# A wrong fcc band mass: bond length in place of lattice constant

The attempt below is **wrong**: it puts the bond length where the cubic lattice constant belongs, and so doubles the effective mass of the fcc s band.

## Model

Take an infinite, rigid lattice with one s orbital per site. The orbitals are orthonormal and have on-site energy $\varepsilon$. In the Slater–Koster two-centre formalism the s–s hopping is independent of bond direction, so all $z$ nearest neighbours share one value $t=V_{ss\sigma}<0$. More distant hopping is set to zero. The neighbour vectors $\mathbf R$ come in opposite pairs, so a Bloch wave has energy

$$E(\mathbf k)=\varepsilon+t\sum_{\mathbf R}\cos(\mathbf k\cdot\mathbf R).\tag{1}$$

The mass at $\Gamma$ ($\mathbf k=0$) is defined by $E(\mathbf k)-E(0)=\hbar^2k^2/(2m^*)+O(k^4)$. The symbol $a$ denotes the chain period or the edge of the conventional square or cube, and $d=|\mathbf R|$ denotes the bond length.

The example is a model of the 4s band of an fcc copper line without d hybridisation, with an assumed $a$ of 0.36 nm and an assumed $t$ of −0.6 eV. All numbers below belong to this model. Its twelve neighbours lie at $\frac a2(\pm1,\pm1,0)$ and permutations, so $d=a/\sqrt2$, or 0.255 nm.

## The wrong attempt

1. A chain has $E=\varepsilon+2t\cos ka=\varepsilon+2t+|t|a^2k^2+O(k^4)$, so $m^*=\hbar^2/(2|t|a^2)$.
2. The same mass formula holds for the cubic lattices.
3. "In the chain, $a$ is the distance between neighbours, so for fcc insert the bond length $d$."
4. The mass is then $m_{\rm w}=\hbar^2/(2|t|d^2)$, or 0.980 free-electron masses (**wrong**).

## The symptom

By the definition of the mass, the ratio of the band's rise to its parabola must tend to 1 as $k\to0$. Test this along $[100]$. Eight neighbours have $x=\pm a/2$ and four have $x=0$, so Eq. (1) gives

$$\Delta E=E(k,0,0)-E(0)=8|t|\left(1-\cos\frac{ka}{2}\right).$$

The wrong mass predicts $\Delta E_{\rm w}=\hbar^2k^2/(2m_{\rm w})=|t|a^2k^2/2$.

| $ka$ | Band $\Delta E$ (meV) | Wrong parabola $\Delta E_{\rm w}$ (meV) | Ratio |
|---|---|---|---|
| 1 | 587.6 | 300.0 | 1.959 |
| 0.5 | 149.2 | 75.00 | 1.990 |
| 0.1 | 5.999 | 3.000 | 2.000 |

The ratio, $16[1-\cos(ka/2)]/(ka)^2$, tends to 2. Non-parabolicity cannot explain this, because its contribution to the ratio vanishes as $k^2$. The curvature itself is wrong.

The band along $[100]$ is compared in the plot with two parabolas, one with the wrong mass $m_{\rm w}$ and one with the mass $m^*=\hbar^2/(2|t|a^2)$ derived below, for $a$ of 0.36 nm and $t$ of −0.6 eV. The correct parabola follows the band near $\Gamma$ and rises above it only as non-parabolicity sets in. The wrong parabola climbs only half as fast as the band from the start.

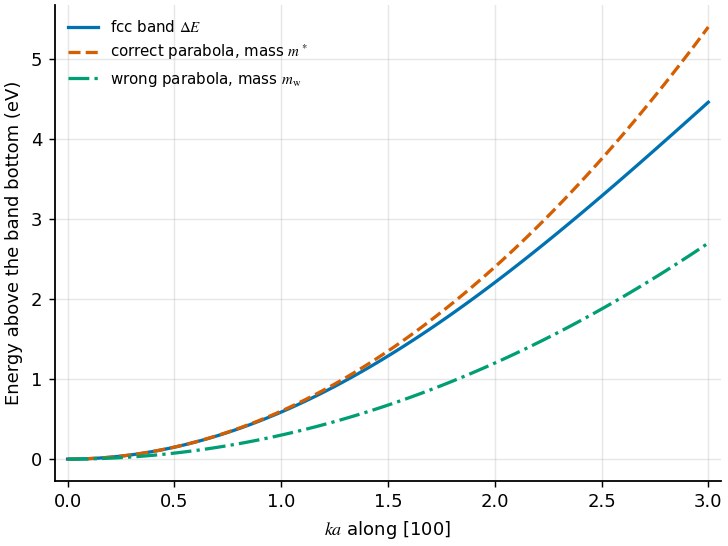

## The faulty line

Line 3 is the fault. Line 2 is true, as derived next, with $a$ as the **cube edge**. In the chain $a=d$, so line 1 cannot tell which of the two lengths carries over to fcc.

## The mended derivation

Write $c_i=\cos(k_ia/2)$ and sum Eq. (1) over each neighbour shell:

- In the chain, square and simple cubic (sc) lattices, each axis contributes a pair at $\pm a$, giving $2\cos k_ia$.
- In bcc, the eight vectors $\frac a2(\pm1,\pm1,\pm1)$ give $8c_xc_yc_z$.
- In fcc, the four vectors $\frac a2(\pm1,\pm1,0)$ give $4c_xc_y$, and the other two planes follow by permutation.

With $D$ the dimension, the bands are:

| Lattice | $D$ | $z$ | $d^2$ | $E-\varepsilon$ | Width |
|---|---|---|---|---|---|
| chain | 1 | 2 | $a^2$ | $2t\cos k_xa$ | $4\lvert t\rvert$ |
| square | 2 | 4 | $a^2$ | $2t\sum_{i=x,y}\cos k_ia$ | $8\lvert t\rvert$ |
| sc | 3 | 6 | $a^2$ | $2t\sum_{i=x,y,z}\cos k_ia$ | $12\lvert t\rvert$ |
| bcc | 3 | 8 | $3a^2/4$ | $8t\,c_xc_yc_z$ | $16\lvert t\rvert$ |
| fcc | 3 | 12 | $a^2/2$ | $4t(c_xc_y+c_yc_z+c_zc_x)$ | $16\lvert t\rvert$ |

Each band is linear in each cosine separately, so its extremes are reached with the cosines at $\pm1$. The fcc bracket is then 3 for equal signs and $-1$ otherwise, so that band runs from $\varepsilon-12|t|$ to $\varepsilon+4|t|$.

For the mass, expand Eq. (1):

$$E(\mathbf k)=\varepsilon+zt+\frac{|t|}{2}\sum_{\mathbf R}(\mathbf k\cdot\mathbf R)^2+O(k^4).$$

Mirror symmetry cancels the cross terms $R_iR_j$ with $i\ne j$. The $D$ axes are equivalent, so $\sum_{\mathbf R}R_i^2=zd^2/D$ along each. The table gives $zd^2/D=2a^2$ for all five lattices, hence

$$\boxed{m^*=\frac{D\hbar^2}{z|t|d^2}=\frac{\hbar^2}{2|t|a^2}}$$

In terms of the bond length, the fcc mass is $\hbar^2/(4|t|d^2)$. Line 3 used the fcc bond length but kept the chain's count of neighbours per dimension, $z/D=2$, where fcc has 4.

## Size of the error

Dividing the wrong mass by the correct one gives

$$\frac{m_{\rm w}}{m^*}=\frac{a^2}{d^2}=\frac{z}{2D}.$$

This factor is 1 for the chain, square and sc lattices, $4/3$ for bcc and 2 for fcc. In the copper model the correct mass is **0.490** free-electron masses against the wrong 0.980, an excess of 100 %.

To leading order near the band bottom ($ka\ll1$), two consequences follow:

- The group velocity $\hbar k/m^*$ at given $k$ comes out at half its value.
- The density of states per volume for both spins, $(2m^*/\hbar^2)^{3/2}\sqrt{E-E(0)}/(2\pi^2)$, comes out too large at given energy by $2^{3/2}$, or 2.83.

The slip also corrupts a fit of $t$ to a given mass. Inserting the model's correct mass into line 4 returns a $|t|$ of 1.20 eV and a bandwidth of 19.2 eV, twice the model's 9.60 eV.